# The Ermak–McCammon step with hydrodynamic tensors

I collect the Cartesian coordinates of $N$ identical spheres of mass $m$ in a vector $r$ with $3N$ components, and their velocities in $v$. I write $\partial_i=\partial/\partial r_i$, sum over repeated indices and put $\beta=1/k_BT$. The force is $F=-\nabla U$. The fluid, at temperature $T$, acts through a symmetric, positive definite friction matrix $\zeta(r)$ without memory. I define the diffusion matrix and its divergence by

$$D=k_BT\,\zeta^{-1},\qquad (\nabla\cdot D)_i=\partial_jD_{ij}.$$

I take $U$ and $D$ to be smooth wherever I expand them, and densities to fall off fast enough for boundary terms to vanish.

## Problem 1. Eliminating the momenta

The spheres obey the Langevin equations

$$dr=v\,dt,\qquad m\,dv=(F-\zeta v)\,dt+\Gamma\,dW,\qquad \Gamma\Gamma^T=2k_BT\zeta,$$

where $W$ is a vector of independent Wiener processes. Find the equation for the position density $P(r,t)$ as $m\to0$ at fixed $\zeta$. Assume that the moments of $\sqrt m\,v$ and their derivatives in space and time stay bounded in this limit.

**Solution.** The noise amplitude depends on $r$, whose own equation carries no noise, so the Itô and Stratonovich readings coincide. The phase-space density $f(r,v,t)$ obeys the Kramers equation

$$\partial_tf+v_i\partial_if+\frac{F_i}{m}\frac{\partial f}{\partial v_i}=\frac{\zeta_{ij}}{m}\frac{\partial}{\partial v_i}\left(v_jf+\frac{k_BT}{m}\frac{\partial f}{\partial v_j}\right).$$

I introduce the velocity moments

$$P=\int f\,dv,\quad J_i=\int v_if\,dv,\quad \Pi_{ij}=m\int v_iv_jf\,dv,\quad Q_{ijk}=m^2\int v_iv_jv_kf\,dv.$$

Multiplying the Kramers equation by $1$, $mv_i$ and $m^2v_iv_j$ and integrating by parts gives

$$\partial_tP+\partial_iJ_i=0,$$

$$m\,\partial_tJ_i+\partial_j\Pi_{ij}=F_iP-\zeta_{ij}J_j,$$

$$m\,\partial_t\Pi_{ij}+\partial_kQ_{ijk}=m(F_iJ_j+F_jJ_i)-(\zeta\Pi+\Pi\zeta)_{ij}+2k_BT\zeta_{ij}P.$$

By the assumption, $mJ$ and $Q$ are $O(m^{1/2})$ and $m\Pi$ is $O(m)$. The third equation therefore tends to $\zeta\Pi+\Pi\zeta=2k_BT\zeta P$. In a basis where $\zeta$ is diagonal, its left side multiplies each element of $\Pi$ by a sum of two positive eigenvalues. The solution is thus unique, and it is $\Pi=k_BTP\,I$, with $I$ the unit matrix.

The second equation now reads $\zeta J=FP-k_BT\nabla P$. I solve it for $J$ and insert the result in the first, which gives the Smoluchowski equation

$$\partial_tP=-\partial_iJ_i,\qquad J_i=D_{ij}\left(\beta F_jP-\partial_jP\right).\tag{1}$$

The current vanishes for $P\propto e^{-\beta U}$, whatever the form of $D$. At fixed positions the velocities relax with times equal to the eigenvalues of $m\zeta^{-1}=\beta mD$. The limit $m\to0$ thus describes times long compared with

$$\tau_v=\beta mD_{\max},$$

where $D_{\max}$ is the largest eigenvalue of $D$.

## Problem 2. A step with the right moments

Construct a random displacement over a time $h$ whose averages agree with (1) through order $h$. Then find the equilibrium density in one dimension if the term containing derivatives of $D$ is dropped.

**Solution.** I multiply (1) by a smooth function $\varphi(r)$ and integrate by parts until no derivative acts on $P$:

$$\frac{d\langle\varphi\rangle}{dt}=\left\langle\beta D_{ij}F_j\,\partial_i\varphi+\partial_j(D_{ij}\partial_i\varphi)\right\rangle=\left\langle b_i\,\partial_i\varphi+D_{ij}\,\partial_i\partial_j\varphi\right\rangle,$$

with $b=\beta DF+\nabla\cdot D$. Starting from a sharp position $r$, the average after a time $h$ is

$$\langle\varphi\rangle=\varphi+h\left(b_i\,\partial_i\varphi+D_{ij}\,\partial_i\partial_j\varphi\right)+O(h^2).$$

A random displacement $\Delta r$ gives instead, by Taylor's theorem,

$$\langle\varphi(r+\Delta r)\rangle=\varphi+\langle\Delta r_i\rangle\,\partial_i\varphi+\tfrac12\langle\Delta r_i\Delta r_j\rangle\,\partial_i\partial_j\varphi+\dots$$

The two agree through order $h$ if the mean is $bh$, the second moment is $2Dh$ and the higher moments vanish, each up to $O(h^2)$. I meet these conditions with a Gaussian. Let $L$ be the Cholesky factor, $LL^T=D$, and let $w$ be a vector of independent standard normal numbers, drawn afresh at every step. Then

$$\boxed{\;\Delta r=\left(\frac{DF}{k_BT}+\nabla\cdot D\right)h+\xi,\qquad \xi=\sqrt{2h}\,Lw,\qquad\langle\xi\xi^T\rangle=2Dh\;}\tag{2}$$

with every coefficient evaluated at the start of the step. This is the Ermak–McCammon step. Odd moments of $\xi$ vanish, so the third moments of $\Delta r$ are $O(h^2)$, as are the fourth. The error of an average is $O(h^2)$ per step.

If I drop $\nabla\cdot D$, the drift is $\beta DF$ and the limit $h\to0$ has the current $J_i=\beta D_{ij}F_jP-\partial_j(D_{ij}P)$. In one dimension, zero current means $(DP)'=\beta F\,DP$, and so

$$P_{\rm dropped}\propto\frac{e^{-\beta U}}{D}.\tag{3}$$

This density puts excess weight where diffusion is slow, and shortening the step does not remove the error.

## Problem 3. The Oseen and Rotne–Prager–Yamakawa tensors

For spheres of radius $a$ in an unbounded three-dimensional fluid of viscosity $\eta$, I take each diagonal $3\times3$ block of $D$ to be $D_0I$, with $D_0=k_BT/6\pi\eta a$. The block coupling two spheres with separation vector $\mathbf s=s\,\mathbf e$, $|\mathbf e|=1$, is

$$D_{12}=A(s)\,\mathbf e\mathbf e^T+B(s)\,(I-\mathbf e\mathbf e^T).$$

The Oseen and Rotne–Prager–Yamakawa (RPY) tensors are defined by these functions:

| Tensor | $A/D_0$ | $B/D_0$ |
|---|---|---|
| Oseen | $\frac{3a}{2s}$ | $\frac{3a}{4s}$ |
| RPY, $s\ge2a$ | $\frac{3a}{2s}-\frac{a^3}{s^3}$ | $\frac{3a}{4s}+\frac{a^3}{2s^3}$ |
| RPY, $s<2a$ | $1-\frac{3s}{16a}$ | $1-\frac{9s}{32a}$ |

Show that $\nabla\cdot D=0$, and find where $D$ is positive definite for two spheres.

**Solution.** The diagonal blocks are constant. Each sphere's part of $\nabla\cdot D$ is therefore a sum of divergences of pair blocks, and it suffices to treat one pair. I write $D_{12}=BI+(A-B)\mathbf e\mathbf e^T$ and use $\nabla s=\mathbf e$, $(\mathbf e\cdot\nabla)\mathbf e=0$ and $\nabla\cdot\mathbf e=2/s$, with derivatives taken with respect to $\mathbf s$:

$$\nabla\cdot D_{12}=\left[A'+\frac{2(A-B)}{s}\right]\mathbf e.\tag{4}$$

The two terms in the bracket are:

| Tensor | $A'/D_0$ | $2(A-B)/(sD_0)$ |
|---|---|---|
| Oseen | $-\frac{3a}{2s^2}$ | $\frac{3a}{2s^2}$ |
| RPY, $s\ge2a$ | $-\frac{3a}{2s^2}+\frac{3a^3}{s^4}$ | $\frac{3a}{2s^2}-\frac{3a^3}{s^4}$ |
| RPY, $s<2a$ | $-\frac{3}{16a}$ | $\frac{3}{16a}$ |

They cancel in each row. For any number of spheres with these tensors, (2) reduces to $\Delta r=\beta DFh+\xi$.

For two spheres the eigenvectors of $D$ are equal or opposite displacements, along $\mathbf e$ or across it. The eigenvalues are $D_0\pm A$, once each, and $D_0\pm B$, twice each. The Oseen matrix is therefore positive definite for $s>3a/2$ and has a negative eigenvalue at smaller separations.

The RPY functions both start from $D_0$ at $s=0$, are continuous at $s=2a$, where $A=5D_0/8$ and $B=7D_0/16$, and fall monotonically to zero. All six eigenvalues are then positive, and $L$ exists for every $s>0$.

## Problem 4. Fixman's midpoint step

Suppose that $\nabla\cdot D\ne0$. Show that the following step, which contains no derivative of $D$, reproduces (2) through order $h$:

$$g=\sqrt{2h}\,(L^T)^{-1}w,\qquad r^*=r+\tfrac12D(r)\left[\beta hF(r)+g\right],$$

$$\Delta r=D(r^*)\left[\beta hF(r^*)+g\right].\tag{5}$$

Here $L$ is evaluated at $r$, and the same $g$ enters both stages.

**Solution.** From $LL^T=D$ I get

$$\langle gg^T\rangle=2hD^{-1},\qquad Dg=\sqrt{2h}\,Lw=\xi.$$

The midpoint lies at $r^*-r=\tfrac12Dg+O(h)$. Expanding (5) about $r$ gives

$$\Delta r_i=\xi_i+\beta hD_{ij}F_j+\tfrac12(\partial_kD_{ij})D_{kl}\,g_lg_j+O(h^{3/2}).$$

The third term has the average

$$\tfrac12(\partial_kD_{ij})D_{kl}\,2h\,(D^{-1})_{lj}=h\,(\partial_kD_{ij})\,\delta_{kj}=h\,(\nabla\cdot D)_i.$$

The step is unchanged when $\sqrt h$ and $w$ both change sign. Every term of half-integer order in $h$ is thus odd in $w$ and averages to zero, in the mean and in the higher moments alike. Hence

$$\langle\Delta r\rangle=(\beta DF+\nabla\cdot D)h+O(h^2),\qquad\langle\Delta r\,\Delta r^T\rangle=2Dh+O(h^2),$$

and the higher moments are $O(h^2)$. These are the conditions of Problem 2.

The result depends on holding $g$ fixed. If I use $\sqrt{2h}\,L(r^*)w$ as the noise of the second stage, its mean in one dimension is $hLL'=hD'/2$ to this order, half the required drift.

## Problem 5. Two harmonic traps

Two spheres sit in isotropic harmonic traps of stiffness $\kappa$, whose centres lie a distance $R>2a$ apart on the $x$ axis. Assume that $\sigma=\sqrt{k_BT/\kappa}$ is small compared with $R$, and freeze the RPY matrix at the trap centres. Find the stationary cross-correlation of the axial displacements $u_1,u_2$ generated by (2), and a bound on $h$.

**Solution.** With $\mathbf e$ along $x$, the axial motion decouples from the transverse motion. I put $\epsilon=A(R)/D_0$ and $\tau=6\pi\eta a/\kappa$. The axial block of $D$ and its Cholesky factor are

$$D_0\begin{pmatrix}1&\epsilon\\ \epsilon&1\end{pmatrix},\qquad\sqrt{D_0}\begin{pmatrix}1&0\\ \epsilon&\sqrt{1-\epsilon^2}\end{pmatrix}.$$

With the forces $-\kappa u_1$ and $-\kappa u_2$, the step becomes

$$\begin{aligned}\Delta u_1&=-\frac h\tau(u_1+\epsilon u_2)+\sqrt{2D_0h}\;w_1,\\ \Delta u_2&=-\frac h\tau(\epsilon u_1+u_2)+\sqrt{2D_0h}\left(\epsilon w_1+\sqrt{1-\epsilon^2}\,w_2\right).\end{aligned}\tag{6}$$

The modes $q_\pm=(u_1\pm u_2)/\sqrt2$ are independent and have the rates $\lambda_\pm=(1\pm\epsilon)/\tau$. Each step multiplies $q_\pm$ by $1-\lambda_\pm h$ and adds noise of variance $2\lambda_\pm\sigma^2h$. A stationary variance must satisfy $V=(1-\lambda h)^2V+2\lambda\sigma^2h$, so

$$V_\pm=\frac{\sigma^2}{1-\lambda_\pm h/2},\qquad h<\frac{2}{\lambda_+}.$$

Since $0<B<A$ for $R>2a$, the transverse rates lie between $\lambda_-$ and $\lambda_+$. Every mode variance therefore stays within a fraction $\theta$ of the Boltzmann value $\sigma^2$ if

$$h\le h_{\max}=\frac{2\theta}{(1+\theta)\lambda_+}.\tag{7}$$

Transforming back, I find for $C(t)=\langle u_1(t)\,u_2(0)\rangle$ at a lag of $n$ steps

$$C_h(nh)=\tfrac12\left[V_+(1-\lambda_+h)^n-V_-(1-\lambda_-h)^n\right].\tag{8}$$

As $h\to0$ at fixed $t=nh$, this tends to

$$C_0(t)=\frac{\sigma^2}{2}\left(e^{-\lambda_+t}-e^{-\lambda_-t}\right).\tag{9}$$

The limit vanishes at $t=0$, in agreement with a Boltzmann density that factorises over the two traps. It is negative for $t>0$ because the mode of opposite displacements decays more slowly. Setting its derivative to zero locates the minimum:

$$t_*=\frac{\tau}{2\epsilon}\ln\frac{1+\epsilon}{1-\epsilon},\qquad C_0(t_*)=-\sigma^2\frac{\epsilon}{1+\epsilon}\,e^{-\lambda_-t_*}.$$

A finite step produces a spurious equal-time correlation, $C_h(0)=\sigma^2\epsilon h/2\tau+O(h^2)$.

## Problem 6. Two silica spheres in adjacent optical traps

I model the silica spheres with an assumed radius of 500 nm and an assumed density of 2000 kg/m³, in a fluid of assumed viscosity 0.001 Pa s. The optical traps are harmonic and isotropic, with an assumed stiffness of 5 × 10⁻⁶ N/m, and exert no other force. Their centres are 2000 nm apart and the temperature is 300 K. All numbers below belong to this model. Choose a step that keeps the mode variances within 1 % of their equilibrium value, and find the cross-correlation.

**Solution.** The formulas of Problems 1, 3 and 5, with $D_{\max}=D_0(1+\epsilon)$, give:

| Quantity | Value |
|---|---|
| $D_0$ | 439 nm²/ms |
| $\epsilon$ | 0.359 |
| $\sigma$ | 28.8 nm |
| $\tau$ | 1.88 ms |
| $1/\lambda_+$ | 1.39 ms |
| $1/\lambda_-$ | 2.94 ms |
| $\tau_v$ | 151 ns |
| $h_{\max}$ | 0.0275 ms |

The ratio $\sigma/R$ is 0.0144, small as Problem 5 assumes. I choose a step of 0.02 ms, which satisfies (7) and is 132 times $\tau_v$.

No divergence term is needed, by Problem 3. In (6) the factor $h/\tau$ is 0.0106 and the noise amplitude $\sqrt{2D_0h}$ is 4.19 nm. If the first sphere is displaced by $\sigma$ and the second sits at its trap centre, the second moves on average by −0.110 nm in one step, although its own trap exerts no force on it.

The variances $V_+$ and $V_-$ exceed $\sigma^2$ by 0.726 % and 0.341 %. The spurious equal-time correlation $C_h(0)/\sigma^2$ is 0.00193.

The continuous-time correlation has its minimum at a lag of 1.97 ms, where $C_0/\sigma^2$ is −0.135 and $C_0$ is −112 nm². At a lag of 100 steps, or 2 ms, the algorithm's result (8) for $C/\sigma^2$ is −0.1359, against −0.1352 from (9).

How much does a finite step distort the cross-correlation? I plot $C/\sigma^2$ against the lag for these spheres, with $\epsilon$ = 0.359 and $\tau$ = 1.88 ms, and draw (8) as a smooth curve through its values at whole numbers of steps. The step of 0.02 ms is barely distinguishable from the limit (9), whereas a step of 0.5 ms, which is stable but violates (7), gives a clear positive correlation at $t=0$ and too deep a minimum.

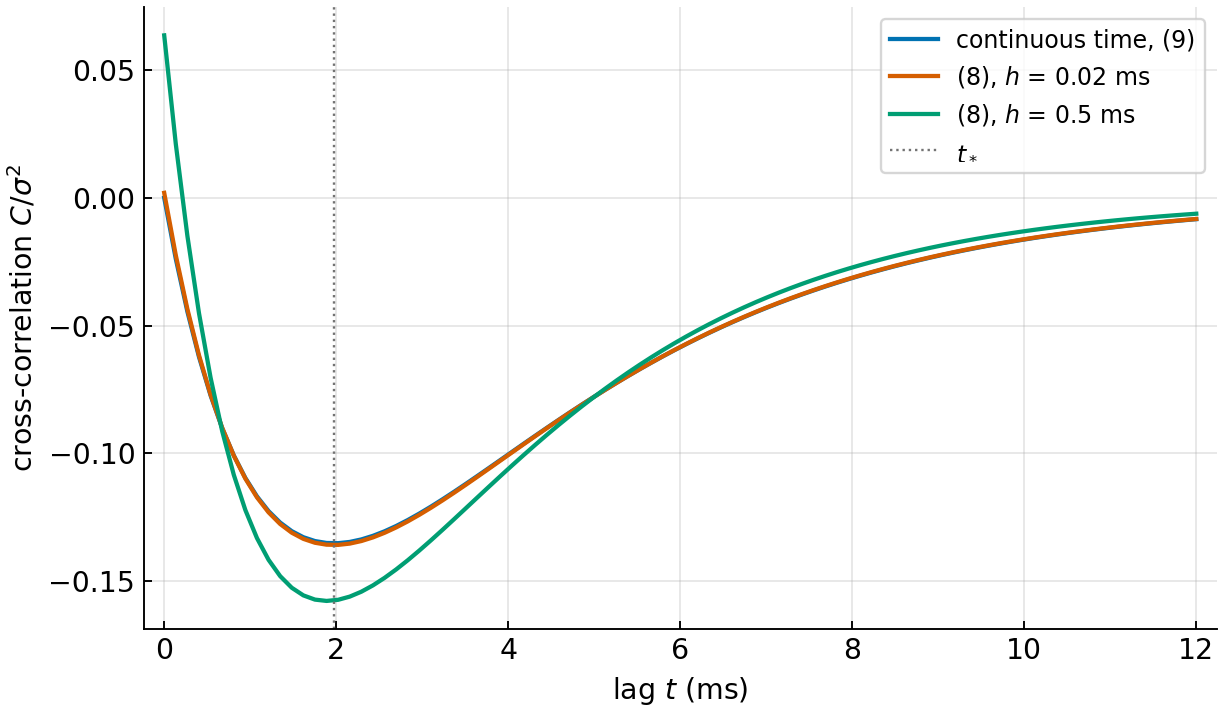

## Problem 7. The same spheres held on the axis

Now constrain both spheres to the $x$ axis and keep the dependence of $A$ on the separation $s=x_2-x_1$. Find the divergence term, the error caused by dropping it, and the drift that Fixman's step supplies. Explain how the three-dimensional step does without it.

**Solution.** On the axis the axial block of $D$ decouples, so the constrained model keeps $D_0$ on the diagonal and $A(s)$ off it. Its divergence is $(A',-A')$, because the transverse derivatives that supplied the second term of (4) are absent.

Subtracting the two components of (2), I obtain a closed step for the separation. Its diffusion coefficient is $D_s=2(D_0-A)$, its potential is $\kappa(s-R)^2/4$, and its divergence drift is

$$D_s'=-2A'=2D_0\left(\frac{3a}{2s^2}-\frac{3a^3}{s^4}\right).$$

At $s=R$ this is 0.144 nm/ms. The Boltzmann density of $s$ is a Gaussian with mean $R$ and variance $2\sigma^2$. Dropping the drift divides it by $D_s$, according to (3). Expanding $1/D_s$ to first order about $R$ gives

$$\langle s\rangle-R\simeq-2\sigma^2\,\frac{D_s'(R)}{D_s(R)},$$

which is −0.424 nm. Quadrature of (3) over eight standard deviations on either side of $R$, a range within $s>2a$, gives −0.425 nm. The omission thus acts as a false attraction between the spheres.

For Fixman's step from $s=R$, the midpoint offset $\delta=s^*-R$ is Gaussian with zero mean and variance $D_s(R)h/2$. Using $\lambda_-=\beta\kappa D_s(R)/2$, I reduce (5) to

$$\Delta s=(2-\lambda_-h)\,\delta\,\frac{D_s(R+\delta)}{D_s(R)}.$$

Averaging over $\delta$ by quadrature with the step of Problem 6 gives a drift $\langle\Delta s\rangle/h$ of 0.1437 nm/ms, against 0.1442 nm/ms for $D_s'(R)$.

In three dimensions the separation vector has the diffusion matrix $2(D_0I-D_{12})$. To leading order in $\sigma/R$, its $xy$ element is $-2(A-B)s_y/R$, and the transverse force is $-\kappa s_y/2$. Their product, multiplied by $\beta$, is an axial drift $\beta\kappa(A-B)s_y^2/R$. I average it with $\langle s_y^2\rangle=2\sigma^2$ and add the equal contribution from $z$. Since the bracket in (4) vanishes, the sum is

$$\frac{4(A-B)}{R}=-2A'(R)=D_s'(R).$$

For the two trapped silica spheres of this model, the three-dimensional step thus obtains the axial drift of 0.144 nm/ms from the transverse trap forces through $\beta DF$. The step confined to the axis obtains the same drift from $\nabla\cdot D$ or from Fixman's midpoint.